Appendix. Attenuation depth and altitude acceleration factor inferred from upset counts

A.1 Model

The upsets of one avionics memory are counted at several altitudes up to 12 km. The unknowns are the sea-level upset rate r₀, the neutron attenuation depth Λ (a mass per area) and the scale height H of the atmosphere. They are inferred below with their errors, and the premise of a single attenuation depth is then tested.

The atmosphere is taken to be a plane-layered ideal gas of molar mass M and uniform temperature T, in hydrostatic equilibrium under a constant gravitational acceleration g. Let h be the altitude, p the pressure and R the gas constant. The density is ρ = pM/(RT), and dp/dh = −ρg gives p = p₀ exp(−h/H) with H = RT/(Mg). The atmospheric depth X is the mass per area overhead, that is, the integral of ρ from h to infinity:

X(h) = p/g = X₀ exp(−h/H),  X₀ = p₀/g.  (1)

Geomagnetic cutoff and solar activity are the same in all runs. Between sea level and the highest run the neutron flux Φ is taken to obey dΦ/dX = −Φ/Λ, with constant Λ and a spectral shape independent of depth. All upsets are attributed to these neutrons, with a fixed cross-section and no shielding, so that the upset rate r is proportional to Φ. Integration from X₀ to X gives the acceleration factor

A(h) = r(h)/r₀ = exp[(X₀ − X)/Λ] = exp{[p₀/(gΛ)][1 − exp(−h/H)]}.  (2)

Let a = X₀/Λ be the sea-level depth in units of Λ, and let y be the natural logarithm of the rate expressed per hour. Then

y(h) = y₀ + a[1 − exp(−h/H)].  (3)

A.2 Data

The readings are made up for this exercise and rounded as data are. Run i records Nᵢ upsets in a time tᵢ, which gives the rate rᵢ = Nᵢ/tᵢ.

Run | Altitude (km) | Time (hours) | Upsets | Rate (per hour)
0 | 0 | 4000 | 812 | 0.203
1 | 6 | 80 | 915 | 11.4
2 | 12 | 20 | 1467 | 73.3
3 | 1.1 | 2000 | 1071 | 0.535

The sea-level pressure is p₀ = 101.3 kPa, and a barometer in run 2 reads an outside pressure p₂ = 20.4 ± 0.1 kPa. With an assumed g = 9.8 m/s², the sea-level depth is X₀ = 1034 g/cm². Run 3 and the reading p₂ are held back as checks.

The counts are independent Poisson variables, whose variances are estimated by the counts themselves. Errors are propagated to first order, and ± denotes one standard error. Since δyᵢ = δNᵢ/Nᵢ, the variance of yᵢ is 1/Nᵢ. Times, altitudes, p₀ and g are treated as free of error except where a shift in them is introduced explicitly.

A.3 Inversion of three counts

Runs 0, 1 and 2 are equally spaced, with h₁ = Δ and h₂ = 2Δ. Put ℓ = Δ/H and q = exp(−ℓ). By (3) the two logarithmic steps are

d₁ = y₁ − y₀ = a(1 − q),  d₂ = y₂ − y₁ = aq(1 − q).  (4)

Their ratio is q and their difference is D = d₁ − d₂ = a(1 − q)². Hence

q = d₂/d₁,  H = Δ/ln(d₁/d₂),  a = d₁²/D,  Λ = X₀D/d₁².  (5)

By (4), positive a and H require 0 < d₂ < d₁, and (5) supplies one solution for every such pair. The three counts are then reproduced without residual, so they do not test the model beyond this inequality.

The data give d₁ = 4.031 and d₂ = 1.858, which satisfy it. It follows that q = 0.461, a = 7.48, H = 7.75 km and Λ = 138.2 g/cm². Run 0 gives r₀ = 0.203 ± 0.007 per hour.

A.4 Propagation of errors

Logarithmic differentiation of (5) at fixed X₀ and Δ gives

δΛ/Λ = (δd₁ − δd₂)/D − 2δd₁/d₁,
δH/H = −(δd₁/d₁ − δd₂/d₂)/ℓ.

Substituting δd₁ = δy₁ − δy₀, δd₂ = δy₂ − δy₁ and d₁ = D/(1 − q) = d₂/q expresses both in the independent errors:

δΛ/Λ = Σ λᵢ δyᵢ = [(1 − 2q)δy₀ + 2q δy₁ − δy₂]/D,  (6)

δH/H = Σ ηᵢ δyᵢ = [q δy₀ − (1 + q)δy₁ + δy₂]/(ℓd₂).  (7)

These equations define the coefficients λᵢ and ηᵢ for i = 0, 1, 2. The relative standard errors u of Λ and v of H, and the covariance C of the two relative errors, are

u² = Σ λᵢ²/Nᵢ,  v² = Σ ηᵢ²/Nᵢ,  C = Σ λᵢηᵢ/Nᵢ.  (8)

Numerically u = 1.9 % and v = 4.0 %, so that

Λ = 138.2 ± 2.6 g/cm²,  H = 7.75 ± 0.31 km.

The correlation coefficient is C/(uv) = −0.92. It is negative because runs 1 and 2 each enter (6) and (7) with opposite signs and together outweigh run 0.

The error of the acceleration factor at any altitude follows from (2):

δA/A = −P δΛ/Λ − Q δH/H,
P = a[1 − exp(−h/H)],  Q = a(h/H) exp(−h/H).  (9)

Its variance is P²u² + Q²v² + 2PQC. At 12 km this gives A = 361 ± 16, a relative error of 4.4 %. The value equals √(1/N₀ + 1/N₂), as it must, since the inferred curve passes through runs 0 and 2. Dropping the covariance term would give 15 % and overstate the error.

Three systematic shifts follow from the same equations. First, the λᵢ sum to zero and so do the ηᵢ, so a common factor in all rates, such as a constant counting efficiency, leaves Λ, H and A unchanged. Second, by (5) a relative error in p₀/g passes unchanged into Λ and leaves H unaffected. Third, suppose that runs 1 and 2 both took place higher than recorded by δh. The slope of (3) gives δy₁ = aq δh/H and δy₂ = aq² δh/H, and (6) and (7) reduce to

δΛ/Λ = [q/(1 − q)]² δh/H,  δH/H = −δh/[(1 − q)Δ].  (10)

An assumed offset δh = 50 m changes the inferred Λ by 0.47 % and the inferred H by −1.5 %. Both shifts are smaller in magnitude than the counting errors.

A.5 The limit of one attenuation depth

According to (2), the rate has risen by the factor e when the air left below amounts to one attenuation depth, X₀ − X = Λ. For a > 1 this happens at the altitude

hₑ = −H ln(1 − 1/a).  (11)

Differentiation with δa/a = −δΛ/Λ gives δhₑ = [H/(a − 1)] δΛ/Λ + hₑ δH/H. With the variances and covariance (8), the result is hₑ = 1.112 ± 0.026 km. The altitude of run 3 lies within this interval, and its count has not entered the inversion.

At that altitude (2) predicts A = 2.69, while the counts give r₃/r₀ = 2.64. The comparison must allow for run 0 entering both numbers. Define the residual ε = y₃ − y(h₃), with y(h₃) from (3). By (9), the error of the prediction is Σ wᵢ δyᵢ, where

w₀ = 1 − Pλ₀ − Qη₀,  w₁ = −Pλ₁ − Qη₁,  w₂ = −Pλ₂ − Qη₂,

and P and Q are taken at h₃. The weights are 0.669, 0.515 and -0.185. Run 3 is independent of the others, so the variance of ε is 1/N₃ + Σ wᵢ²/Nᵢ. This gives ε = -0.020 ± 0.042, and the e-fold rise over one attenuation depth is confirmed within one standard error.

At the other end of the range, the depth remaining above run 2 is X/Λ = aq² attenuation depths. Its relative error is −δΛ/Λ + 2ℓ δH/H, which leads to X/Λ = 1.59 ± 0.13. In the model, more than one attenuation depth therefore remains overhead at 12 km.

A.6 Test for a single attenuation depth

The barometer determines the scale height independently of the counts:

Hₚ = 2Δ/ln(p₀/p₂),  δHₚ/Hₚ = δp₂/[p₂ ln(p₀/p₂)].  (12)

Its value is Hₚ = 7.488 ± 0.023 km. Let Y = X₀ − X be the mass per area below the memory. In the isothermal atmosphere the runs lie at Yᵢ = X₀[1 − exp(−hᵢ/Hₚ)].

Now replace the single exponential by a mixture, r(Y) = Σ cₖ exp(μₖY), with positive amplitudes cₖ and attenuation coefficients μₖ = 1/Λₖ. A background independent of altitude is included as a term with μₖ = 0. The share of component k in the rate is fₖ = cₖ exp(μₖY)/r, and two differentiations give

dy/dY = Σ fₖμₖ,  d²y/dY² = Σ fₖμₖ² − (Σ fₖμₖ)² = V(Y).  (13)

V is the variance of the μₖ weighted by their shares. It vanishes when all μₖ are equal and is positive otherwise.

The mean slopes of y over the lower and upper intervals are s₁ = d₁/Y₁ and s₂ = d₂/(Y₂ − Y₁). Let K(Y) be the triangular function that rises linearly from 0 at Y = 0 to 1 at Y₁ and falls linearly to 0 at Y₂. Integration of KV by parts gives y′(Y₁) − s₁ on the lower interval and s₂ − y′(Y₁) on the upper one, where y′ = dy/dY. The area under K is Y₂/2, so the sum is

s₂ − s₁ = ∫ K V dY = ⟨V⟩Y₂/2,  (14)

where ⟨V⟩ is the mean of V with weight K. Since (Y₂ − Y₁)/Y₁ = exp(−Δ/Hₚ) and d₂/d₁ = exp(−Δ/H), the logarithm of the slope ratio is

τ = ln(s₂/s₁) = Δ/Hₚ − Δ/H.  (15)

A single attenuation depth thus gives τ = 0. The noise-free rates of a mixture of different depths give τ > 0 and, provided d₂ < d₁, a scale height by (5) that exceeds the barometric one.

From (12) and (15), δτ = ℓ δH/H − δp₂/(2p₂), and the two terms are independent. The data give τ = 0.027 ± 0.031, within one standard error of zero, so they are consistent with a single depth.

To find how much spread they allow, write (14) as ⟨V⟩ = 2s₁[exp(τ) − 1]/Y₂. With s₁ held at its measured value and τ raised by two standard errors, √⟨V⟩ reaches 18 % of the overall slope (d₁ + d₂)/Y₂. A smaller spread of the attenuation coefficients is not excluded at this level.

The two checks can be compared on a model mixture with assumed depths of 120 and 170 g/cm² and equal shares at sea level. Its noise-free rates, inverted by (5), give an apparent scale height of 8.07 km and τ = 0.058, which is 1.9 times the standard error of τ found above. Its residual in run 3 is ε = -0.020, in magnitude 0.47 times the standard error of ε. For this mixture the comparison with the barometer is the more sensitive check.

A.7 Combined estimate

With a single depth retained and the Yᵢ fixed by the barometer, (3) becomes a straight line in Y with slope 1/Λ. Let ⟨Y⟩ and ⟨y⟩ now denote means over all four runs with weights Nᵢ. Minimising χ² = Σ Nᵢ[yᵢ − ⟨y⟩ − (Yᵢ − ⟨Y⟩)/Λ]² gives

1/Λ = Σ Nᵢ(Yᵢ − ⟨Y⟩)yᵢ/S,  S = Σ Nᵢ(Yᵢ − ⟨Y⟩)².  (16)

The minimum is χ² = 1.2 for two degrees of freedom. Because each yᵢ has variance 1/Nᵢ, the slope has variance 1/S, and the relative counting error of Λ is Λ/√S = 0.63 %.

An error in Hₚ displaces the depths by δYᵢ = Zᵢ δHₚ/Hₚ, where Zᵢ = −X₀(hᵢ/Hₚ) exp(−hᵢ/Hₚ). To first order, such a displacement acts on the fitted line like an error δyᵢ = −δYᵢ/Λ. Then (16) gives

δΛ/Λ = κ δHₚ/Hₚ,  κ = Σ Nᵢ(Yᵢ − ⟨Y⟩)Zᵢ/S.  (17)

Here κ = −0.39, so the barometer contributes a relative error of 0.12 %. For the acceleration factor A = exp(Y₂/Λ), the relative counting error is Y₂/√S and the barometric term is [(Z₂ − κY₂)/Λ] δHₚ/Hₚ. Adding the independent contributions in quadrature gives

Λ = 139.8 ± 0.9 g/cm²,  A(12 km) = 366 ± 14.

Including the barometer and run 3 reduces the relative error of Λ by a factor of 2.9, and that of A by a factor of 1.2. The second factor is the smaller because runs 0 and 2 already measure A directly. These values belong to the model of section A.1: an isothermal atmosphere with constant g, one attenuation depth between sea level and 12 km, upsets proportional to the neutron flux, and fixed geomagnetic cutoff and solar activity.

The plot below shows the acceleration factor (2) against altitude for the inversion of three counts (Λ = 138.2 g/cm², H = 7.75 km) and for the combined estimate (Λ = 139.8 g/cm², Hₚ = 7.488 km), together with the measured ratios rᵢ/r₀. The first curve passes through runs 0, 1 and 2 by construction, while run 3, near the altitude hₑ of the e-fold rise, tests it. The two curves nearly coincide on the logarithmic scale, and both flatten with altitude because each further kilometre contains less air.

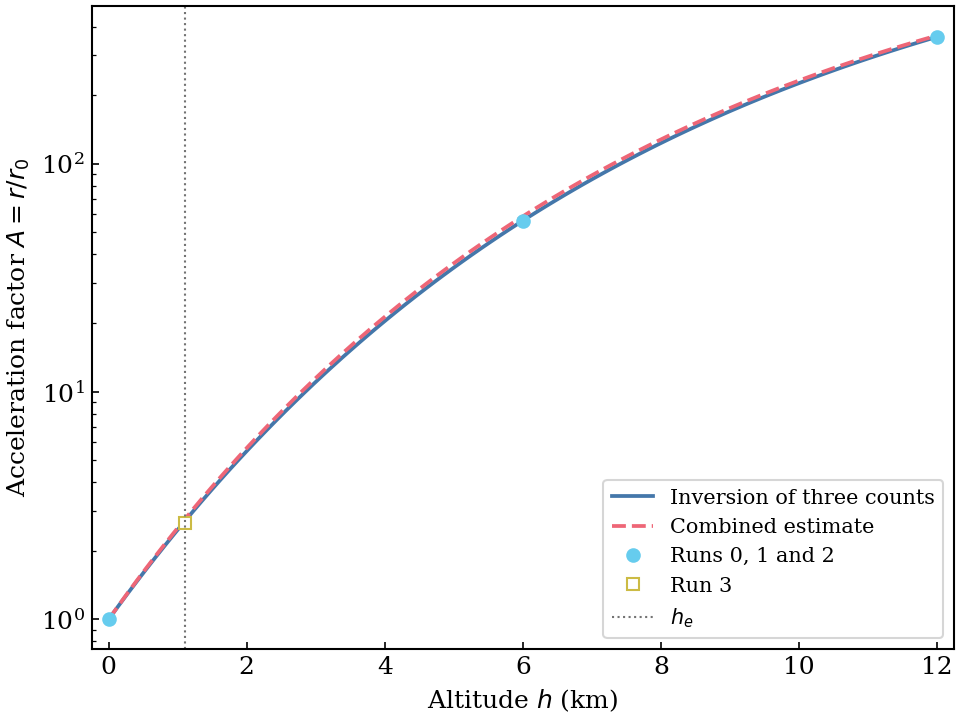

